APPENDIX: HOW THE LEAST-LOSS DOPING RATIO OF A JUNCTION PHASE SHIFTER RESPONDS TO CHANGES

1. Premises and optimum

A lateral silicon p-n junction guides light at 1310 nm. The junction is abrupt, the dopants (N_D donors, N_A acceptors per volume) are fully ionised, and the depletion approximation holds. V = V_bi + V_R is the total potential drop, with reverse bias V_R counted positive; V_bi is held fixed when the doping changes. C = ε/W is the depletion capacitance per junction area and W the depletion width.

Poisson's equation with charge neutrality gives V = qW²/(2εS), where S = 1/N_A + 1/N_D. With W = ε/C,

S = qε/(2VC²).   (1)

Fixing C and V therefore fixes S.

The depletion region is taken as narrow, so the loss is counted as if the doped sides met at the junction. With optical weights w_n and w_p, the power attenuation coefficient is

α = k_n N_D + k_p N_A,  k_n = w_n a_e,  k_p = w_p a_h,

where a_e and a_h are the absorption cross-sections of electrons and holes. Let r = N_A/N_D. Multiplying α by S and completing the square gives

αS = (√k_n + √k_p)² + (√(k_p r) − √(k_n/r))².

The second square vanishes at one positive r. Hence

r* = √(k_n/k_p),  α* = (√k_n + √k_p)²/S,   (2)
N_D = (1 + 1/r*)/S,  N_A = (1 + r*)/S.   (3)

For equal weights w, r* = √(a_e/a_h).

2. Reference design

The model uses assumed cross-sections a_e = 6 × 10⁻¹⁸ cm² and a_h = 4 × 10⁻¹⁸ cm², assumed weights w_n = w_p = 0.4 and an assumed V_bi = 0.9 V. The permittivity is ε = 11.7 ε₀ (compiled value at 300 K, Ioffe Institute). At zero bias, C is set by W = 70 nm, which gives C = 0.00148 F/m². Equations (1) to (3) yield

r* = 1.22
N_D = 4.31 × 10¹⁷ cm⁻³, N_A = 5.28 × 10¹⁷ cm⁻³
α* = 1.88 cm⁻¹, or 8.17 dB/cm.

3. Question

One condition is changed at a time, and the doping is then chosen anew for least loss. In which direction, and by how much, do r* and α* move?

(a) a_h is multiplied by 1.5.
(b) The required C is multiplied by 1.2.
(c) A reverse bias of 0.3 V is applied, with the same C required at that bias.
(d) The junction is displaced so that w_n rises by δ = 0.1 and w_p falls by δ.

4. Prediction by reasoning

(a) Holes now cost more absorption, so r* falls. Since S is fixed, fewer acceptors require more donors. The loss rises, but the old doping pair still meets the capacitance condition and so sets an upper limit. In the old optimum, holes cause the fraction √a_h/(√a_e + √a_h) of the loss. This is below one half because a_h < a_e, so the rise stays below 25%.

(b) C enters through S alone. The ratio stays, while both dopings and the loss grow as C².

(c) At the old doping, reverse bias would widen the depletion region and lower C. Restoring C takes more doping. By (1), both dopings and the loss grow in proportion to V; the ratio stays.

(d) More light meets electrons, so r* rises. At the old doping the loss changes by δ(a_e N_D − a_h N_A), which is positive because (3) makes it proportional to a_e − a_h. Renewed optimisation lowers the loss, but only at second order in δ, since the old doping was a stationary point. A small displacement therefore raises α*, by less than the old doping would suggest.

5. Calculation

(a) r* falls from 1.22 to 1. N_D becomes 4.75 × 10¹⁷ cm⁻³ and N_A becomes 4.75 × 10¹⁷ cm⁻³. The loss rises by 21.2%; with the old doping it would rise by 22.5%.

(b) r* remains 1.22. Both dopings and α* are multiplied by 1.44, and α* becomes 2.71 cm⁻¹.

(c) r* remains 1.22. Both dopings and α* are multiplied by (V_bi + V_R)/V_bi = 1.33, and α* becomes 2.51 cm⁻¹.

(d) r* is multiplied by √((w + δ)/(w − δ)) and reaches 1.58. From (2), the change in loss obeys

SΔα* = δ(a_e − a_h) − 2√(a_e a_h) [w − √(w² − δ²)].

The first term is the rise at the old doping, the second the relief from new doping. The loss rises by 0.95%, against 2.5% with the old doping.

With the doping chosen anew, the loss first rises with δ, then turns over and finally drops below that of the reference design, whereas with the old doping it rises in a straight line. Plotted is the loss relative to the reference design against the shift δ, with w = 0.4, the absorption cross-sections, C and V held at their reference values.

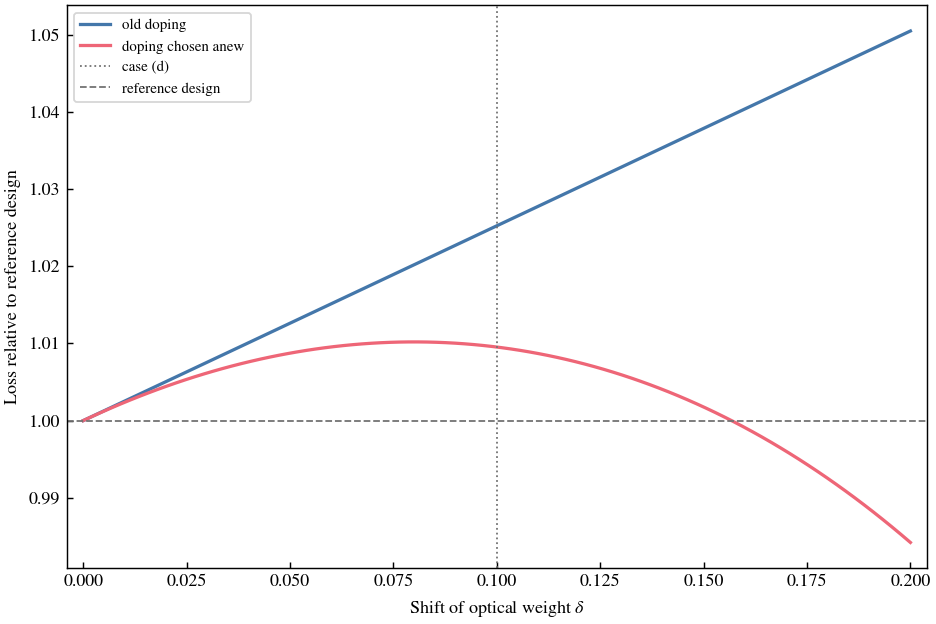

Changes (b) and (c) thus alter the amount of doping at a fixed ratio. Changes (a) and (d) alter the ratio itself, and in both the new optimum recovers part of the added loss.